# Diffusion of Si adatoms across a periodic staircase of steps: which average of the hop rates counts?

I am modelling Si adatoms on a vicinal Si(100) surface. They hop along the terraces and over the steps, and they are never incorporated: an adatom may sit at the foot of a step for a while, but it leaves again. Seen along the direction normal to the steps, the surface is a periodic row of sites. One period has $N$ sites of spacing $a$, with adatom energies $E_i$ and forward hop rates $k_i$, and the backward rates follow from detailed balance.

On a uniform terrace I would write $D=a^2k$. Here the rates differ from site to site, some sites are traps, and crossing a step has its own barrier. What is the diffusion coefficient normal to the steps over distances much longer than a period? Do I average the rates, their inverses, or something else? And does the adatom drift down the staircase?

---

## Answer

For dilute adatoms the coefficient is

$$
D=\frac{N^2a^2}{\Big(\sum_{i=0}^{N-1}e^{-E_i/k_BT}\Big)\Big(\sum_{i=0}^{N-1}\dfrac{e^{E_i/k_BT}}{k_i}\Big)} ,
$$

and there is no drift. The first sum measures how strongly the sites hold the adatom. The second adds up the resistances of the hops in series. The derivation replaces the position by a distorted coordinate in which the walk has no local bias.

### Premises and conventions

1. The coordinate $x$ is normal to the steps and is measured in projection on the terrace plane. Site $n$ lies at $x_n=na$, with $n$ any integer, and a period has length $L=Na$.
2. All sites with the same $n$, lined up parallel to a step, are equivalent. Hops parallel to the steps leave $n$ unchanged, so $n$ performs a random walk of its own.
3. The adatom hops from $n$ to $n+1$ with rate $k_n$ and from $n$ to $n-1$ with rate $b_n$. All these rates are positive, and each hop is independent of the earlier ones.
4. Energies and rates are periodic: $E_{n+N}=E_n$, $k_{n+N}=k_n$, $b_{n+N}=b_n$. Equivalent sites on successive periods thus have equal adatom energy, although they lie at different heights.
5. The equilibrium occupation of a site is proportional to $w_n=e^{-\beta E_n}$, with $\beta=1/k_BT$, and the rates obey detailed balance,
$$
w_nk_n=w_{n+1}b_{n+1}.
$$
6. The adatoms are dilute: they neither block nor attract one another, so each walks independently. None is incorporated, desorbs or is supplied during the walk.

The coefficient is defined by the long-time mean square displacement of one adatom,

$$
D=\lim_{t\to\infty}\frac{\langle[x(t)-x(0)]^2\rangle}{2t}.
$$

### Step 1: give each bond a conductance

Both sides of the detailed-balance condition belong to the bond between $n$ and $n+1$. Call their common value

$$
g_n=w_nk_n=w_{n+1}b_{n+1}.
$$

The two rates out of site $n$ are then

$$
k_n=\frac{g_n}{w_n},\qquad b_n=\frac{g_{n-1}}{w_n}.
$$

Define two sums over one period,

$$
Z=\sum_{i=0}^{N-1}w_i,\qquad R=\sum_{i=0}^{N-1}\frac1{g_i}=\sum_{i=0}^{N-1}\frac{e^{\beta E_i}}{k_i}.
$$

These are the two sums in the result. What remains is to show that $D=L^2/(ZR)$.

### Step 2: find a coordinate without local drift

In the coordinate $x$ the mean velocity at site $n$ is $a(k_n-b_n)$, which in general differs from zero. This local bias is what prevents a direct average of the rates. Introduce a new coordinate $h_n$ with $h_0=0$ and with increments

$$
\Delta_n=h_{n+1}-h_n=\frac{C}{g_n}.
$$

The constant $C$ is fixed by the demand that $h$ advances by $L$ in each period:

$$
h_{n+N}-h_n=CR=L\quad\Longrightarrow\quad C=\frac LR .
$$

The mean velocity in this coordinate at site $n$ is

$$
k_n\Delta_n-b_n\Delta_{n-1}
=\frac{g_n}{w_n}\frac{C}{g_n}-\frac{g_{n-1}}{w_n}\frac{C}{g_{n-1}}=0 .
$$

So the walk has no bias in $h$ at any site. A bond that is hard to cross has been stretched, and an easy one has been shortened, by just the amount needed.

### Step 3: let the variance of $h$ grow

For a function $f$ of the site, the master equation gives

$$
\frac{d}{dt}\langle f_n\rangle=\big\langle k_n(f_{n+1}-f_n)+b_n(f_{n-1}-f_n)\big\rangle .
$$

There are finitely many different rates, hence they are bounded, and the number of hops in a finite time has finite moments. The rule may therefore be used for functions that grow as the square of $n$.

Let the adatom start at site $m$ and take $f_n=(h_n-h_m)^2$. A forward hop changes $f$ by $2(h_n-h_m)\Delta_n+\Delta_n^2$. A backward hop changes it by $-2(h_n-h_m)\Delta_{n-1}+\Delta_{n-1}^2$. Hence

$$
\frac{d}{dt}\langle(h_n-h_m)^2\rangle
=\big\langle2(h_n-h_m)(k_n\Delta_n-b_n\Delta_{n-1})\big\rangle
+\big\langle k_n\Delta_n^2+b_n\Delta_{n-1}^2\big\rangle .
$$

The first average vanishes by step 2. The quantity in the second is periodic in $n$, so its average requires no more than the probability $p_i(t)$ of being at position $i$ within a period, whichever period that is.

These $N$ positions form a finite Markov chain in continuous time. Each position can be reached from every other, so $p_i(t)$ tends to the unique stationary distribution. Detailed balance makes the net flow on each bond zero for $p_i=w_i/Z$, which is therefore that distribution. At long times,

$$
\begin{aligned}
\frac{d}{dt}\langle(h_n-h_m)^2\rangle
&\to\frac1Z\sum_{i=0}^{N-1}w_i\big(k_i\Delta_i^2+b_i\Delta_{i-1}^2\big)\\
&=\frac1Z\sum_{i=0}^{N-1}\big(g_i\Delta_i^2+g_{i-1}\Delta_{i-1}^2\big)
=\frac2Z\sum_{i=0}^{N-1}g_i\Delta_i^2 .
\end{aligned}
$$

The last equality holds because a shift of the index by one leaves a sum over a full period unchanged. Now insert $\Delta_i=C/g_i$ and $C=L/R$:

$$
\frac2Z\sum_{i=0}^{N-1}\frac{C^2}{g_i}=\frac{2C^2R}{Z}=\frac{2L^2}{ZR}.
$$

### Step 4: return to the real position

The difference $u_n=x_n-h_n$ is periodic, since $x$ and $h$ both advance by $L$ per period:

$$
u_{n+N}=(x_n+L)-(h_n+L)=u_n .
$$

It takes at most $N$ different values, so $|u_n|\le U$ for some fixed $U$. The displacements in $x$ and in $h$ then differ by at most $2U$, however long the walk lasts. By the triangle inequality for root-mean-square values,

$$
\Big|\sqrt{\langle(\delta x)^2\rangle}-\sqrt{\langle(\delta h)^2\rangle}\Big|\le2U .
$$

After division by $\sqrt{2t}$ the right-hand side tends to zero. Both coordinates have the same diffusion coefficient, and

$$
\boxed{D=\frac{L^2}{ZR}=\frac{N^2a^2}{\Big(\sum_i e^{-\beta E_i}\Big)\Big(\sum_i e^{\beta E_i}/k_i\Big)}}
$$

For equal energies $E$ and equal rates $k$ the two sums are $Ne^{-\beta E}$ and $Ne^{\beta E}/k$, and the result returns to $D=a^2k$. Adding a constant to all energies multiplies one sum by a factor and divides the other by it, so the zero of energy is free.

The drift question is settled too. The mean of $h$ stays constant by step 2, and the mean displacement in $x$ differs from that in $h$ by at most $2U$. Hence the mean velocity over a long time is zero. The asymmetry of a staircase does not push the adatoms downstairs while the energies are periodic and detailed balance holds.

Equal spacing entered through $L=Na$ alone. If the spacing at a step differs from that on a terrace, $D=L^2/(ZR)$ still holds with the true length $L$ of the period.

### The same coefficient stands in Fick's law

Let $n_i$ now be the mean number of adatoms at site $i$ in one row of sites normal to the steps, and write $n_i=w_i\varphi_i$. The net current from $i$ to $i+1$ is

$$
J=k_in_i-b_{i+1}n_{i+1}=g_i(\varphi_i-\varphi_{i+1}).
$$

In a steady state $J$ is the same on all bonds. Dividing by $g_i$ and summing over a period gives

$$
\varphi_{i+N}=\varphi_i-JR .
$$

The mean density in a period is $c=\frac1L\sum_i w_i\varphi_i$. From one period to the next it changes by $-JRZ/L$, so its gradient is $-JRZ/L^2$. Therefore

$$
J=-\frac{L^2}{ZR}\,\frac{\delta c}{L},
$$

where $\delta c$ is the change of $c$ per period. This is Fick's law for the density averaged over periods, with the $D$ found above.

### How long does one period take?

There is a second route to the result, which also gives a time scale. Start the adatom at site $0$ and ask for the mean time $\tau_0$ until it first reaches one of the two nearest equivalent sites, $N$ or $-N$. Let $\tau_n$ be the mean remaining time from site $n$, with $\tau_N=\tau_{-N}=0$. The waiting time at a site and the subsequent hop give

$$
k_n(\tau_{n+1}-\tau_n)+b_n(\tau_{n-1}-\tau_n)=-1 .
$$

Multiply by $w_n$ and define $F_n=g_n(\tau_{n+1}-\tau_n)$. The equation becomes $F_n-F_{n-1}=-w_n$. Summed over one period, this means $F_{n-N}=F_n+Z$. The total change of $\tau$ from $-N$ to $N$ is zero, so

$$
0=\sum_{n=-N}^{N-1}\frac{F_n}{g_n}=\sum_{n=0}^{N-1}\frac{2F_n+Z}{g_n}
=2\sum_{n=0}^{N-1}\frac{F_n}{g_n}+ZR .
$$

The last sum is $\tau_N-\tau_0=-\tau_0$. Hence

$$
\tau_0=\frac{ZR}{2}=\frac{L^2}{2D}.
$$

Because $h$ has no drift and $h_{\pm N}=\pm L$, the two exits are equally likely. The adatom then starts afresh from an equivalent site. Its walk is a sequence of independent displacements $\pm L$, each taking the mean time $\tau_0$, which again gives $D=L^2/(2\tau_0)$.

### Traps and barriers at steps

To separate traps from barriers, add one premise. Let bond $i$ have a saddle of energy $V_i$ above both neighbouring site energies, and let all hops share a temperature-independent attempt frequency $\nu$:

$$
k_i=\nu e^{-\beta(V_i-E_i)},\qquad b_{i+1}=\nu e^{-\beta(V_i-E_{i+1})}.
$$

Detailed balance is satisfied, with $g_i=\nu e^{-\beta V_i}$. The coefficient becomes

$$
D=\frac{\nu L^2}{ZS},\qquad Z=\sum_i e^{-\beta E_i},\qquad S=\sum_i e^{\beta V_i}.
$$

The site energies appear in $Z$ and the saddle energies in $S$. Moving a trap or a high saddle elsewhere within the period leaves $D$ unchanged, provided that each saddle remains above its neighbouring sites. In particular, it does not matter on which side of a step the extra barrier lies.

The local activation energy follows by differentiation:

$$
E_{\rm act}=-\frac{d\ln D}{d\beta}
=\frac{\sum_iV_ie^{\beta V_i}}{S}-\frac{\sum_iE_ie^{-\beta E_i}}{Z}.
$$

It is a mean saddle energy, weighted by resistance, minus the mean site energy in equilibrium.

### Numerical illustration: a two-terrace model for vicinal Si(100)

Take a model staircase in which two kinds of terrace, A and B, alternate. One period then contains two terraces and two steps. Each terrace has $M$ sites across its width, so $N=2M$. Going downstairs, the adatom crosses terrace A, step 1, terrace B and step 2.

Ordinary terrace sites have energy zero. The site at the foot of step 1 has energy $-\varepsilon_1$, and the site at the foot of step 2 has energy $-\varepsilon_2$. These traps are reversible, as required when nothing is incorporated. The temperature and the terrace width are given conditions; all other entries are assumed model parameters.

| Quantity | Value | Status |
|---|---:|---|
| temperature $T$ | 800 K | given |
| sites per terrace $M$ | 8 | given |
| site spacing $a$ | 0.4 nm | assumed |
| attempt frequency $\nu$ | 10¹³ s⁻¹ | assumed |
| saddles within terrace A, $V_A$ | 0.6 eV | assumed |
| saddles within terrace B, $V_B$ | 1.0 eV | assumed |
| saddle at step 1, $V_1$ | 1.1 eV | assumed |
| saddle at step 2, $V_2$ | 0.9 eV | assumed |
| trap depth $\varepsilon_1$ | 0.3 eV | assumed |
| trap depth $\varepsilon_2$ | 0.1 eV | assumed |

Each terrace has $M-1$ internal bonds and one trap site. The two sums are

$$
Z=2(M-1)+e^{\beta\varepsilon_1}+e^{\beta\varepsilon_2},
$$

$$
S=(M-1)\big(e^{\beta V_A}+e^{\beta V_B}\big)+e^{\beta V_1}+e^{\beta V_2}.
$$

Their values are $Z$ = 95.9 and $S$ = 2.30 × 10⁷. With the period $L$ = 6.40 nm, the coefficient is

**$D$ = 1.86 × 10⁻⁹ cm²/s.**

For comparison, a uniform surface made of terrace A would have $a^2\nu e^{-\beta V_A}$ = 2.66 × 10⁻⁶ cm²/s, and one made of terrace B would have 8.02 × 10⁻⁹ cm²/s. The staircase is slower than both. The two sums show why:

- **Resistance.** The bonds within terrace B supply 60.8 % of $S$, step 1 supplies 37.0 %, step 2 supplies 2.03 %, and terrace A supplies 0.184 %.
- **Trapping.** In equilibrium the adatom spends 80.9 % of its time at the foot of step 1. Setting both trap depths to zero at fixed saddle energies would change $Z$ to $N$ and raise $D$ by a factor of 5.99.

The mean time to reach an equivalent site one period up or down is $L^2/(2D)$ = 110 µs. Solving the $2N-1$ linear equations for $\tau_n$ numerically, with the individual hop rates, gives 110 µs and confirms the two sums.

The local activation energy is 1.28 eV. It exceeds even the highest saddle energy $V_1$, measured from an ordinary terrace site, because the adatom must also climb out of the traps. These values belong to the assumed model staircase.

The curve for the staircase falls more steeply with $1/T$ than those for the two uniform surfaces, and it lies below both over the whole range shown. Plotted are the three diffusion coefficients against inverse temperature, with $M$ = 8 sites per terrace and the site spacing, attempt frequency, saddle energies and trap depths of the table held fixed.

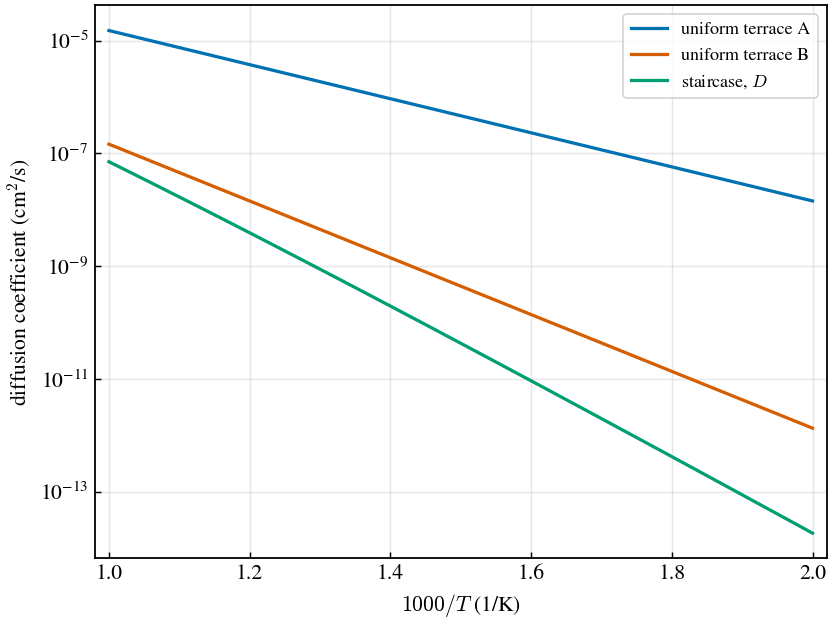

